Mean wire length of a randomly placed square gate array

A square array has n by n tiles, n ≥ 2, with the same pitch p along x and y. Each tile holds one gate, and the gates are assigned to the tiles at random, every assignment being equally likely. Each net joins two different gates by a shortest route made of runs along x and y. Length is measured between tile centres. The task is to find the mean net length for n = 64 and p = 50 µm.

Wrong attempt: straight-line distance

The following attempt is wrong, and so is its answer.

(1) Replace the tile centres by points spread uniformly over a square of side n pitches. Let u and v be the separations of two such points along x and y, divided by n. They are independent, with densities 2(1 − u) and 2(1 − v) on the interval from 0 to 1.

(2) Take the wire length in pitches as n √(u² + v²).

(3) The mean length is then n D, with

D = ∫₀¹ ∫₀¹ 4(1 − u)(1 − v) √(u² + v²) du dv.

The integrand is symmetric in u and v, so D is twice the integral over v < u. Set u = s and v = s tan θ, with 0 < s < 1 and 0 < θ < π/4. The area element is s sec²θ ds dθ and the root is s sec θ, so

D = 8 ∫ sec³θ [∫₀¹ s²(1 − s)(1 − s tan θ) ds] dθ
= 8 ∫ sec³θ [1/12 − (tan θ)/20] dθ,

where θ runs from 0 to π/4. Over this range the integral of sec³θ is [√2 + ln(1 + √2)]/2, and that of sec³θ tan θ is (2√2 − 1)/3. Hence

D = [2 + √2 + 5 ln(1 + √2)]/15 = 0.5214.

(4) The wrong answer is n D = 33.37 pitches, or 1668 µm.

The symptom

Use the densities of line (1) to find the mean run along x alone:

n ∫₀¹ 2(1 − u) u du = n/3.

The mean run along y is also n/3. A wire built from these two runs has a mean length of 2n/3, which is 42.67 pitches here. The attempt reports 33.37 pitches, less than the sum of the parts of its own wires.

The faulty line

Line (2) is at fault. It gives the length of a diagonal wire, while the permitted route has length n(u + v). Since

(u + v)² = u² + v² + 2uv,

the diagonal is shorter whenever u and v are both positive. For two tiles one step apart in each direction, the route is 2 pitches long and the diagonal √2 pitches.

With u + v in place of the root, the integral in line (3) gives 2/3. The count below gives the same factor for the discrete array, so replacing tiles by points does not cause the discrepancy.

The mended derivation

Count ordered pairs of tiles, so that A to B and B to A are separate entries. Both have the same length, so this leaves the mean unchanged.

Start with the columns. For k from 1 to n − 1, there are 2(n − k) ordered pairs of columns k pitches apart. Their separations add up to

S = Σ 2k(n − k) = n²(n − 1) − n(n − 1)(2n − 1)/3 = n(n² − 1)/3.

Each ordered pair of columns occurs with n² ordered pairs of rows. The x runs of all tile pairs therefore add up to n²S. By symmetry the y runs add up to the same amount, so the total length is

2n²S = 2n³(n² − 1)/3.

A tile paired with itself adds zero to this total. It must also be left out of the number of pairs, because a net joins two different gates. There are n²(n² − 1) ordered pairs of distinct tiles, and division gives

mean length = 2n/3 pitches = 2np/3.

Under random assignment, the two gates of any given net are equally likely to occupy each ordered pair of distinct tiles. Every net therefore has the expected length 2np/3, and so does the average over any fixed list of two-gate nets. This is a mean over random placements, not the value for each placement: a single net placed on adjacent tiles has length p, which is below 2np/3 for every n ≥ 2.

Size of the error

For the 64 by 64 array at 50 µm pitch:

Correct mean: 2133 µm
Wrong mean: 1668 µm
Shortfall: 465 µm, or 21.8 % of the correct mean

The relative shortfall is 1 − 3D/2, which contains neither n nor p. Total wire length is the number of nets times the mean length, so an estimate of expected total wire length based on the wrong mean is low by the same percentage.

The correct mean 2np/3 is compared with the wrong mean nDp as the number n of tiles per side varies, with the pitch held at p = 50 µm. Both grow linearly with n, so the gap between them widens with the array while the relative shortfall stays the same. The vertical line marks the array with n = 64.

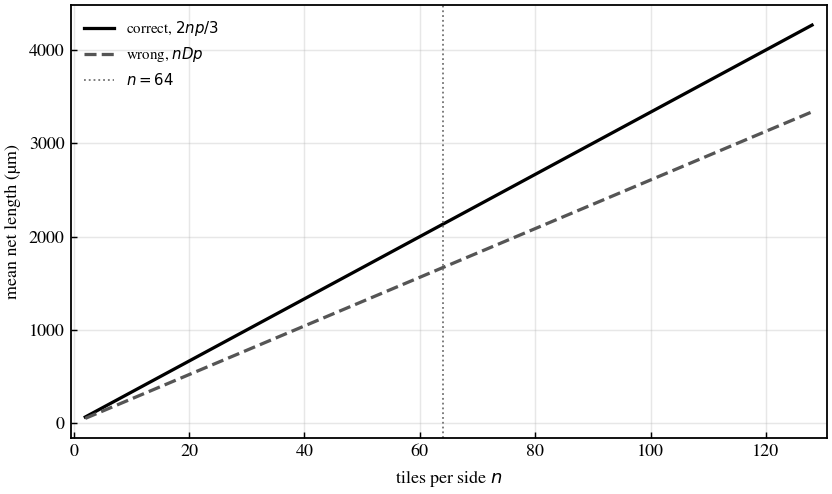

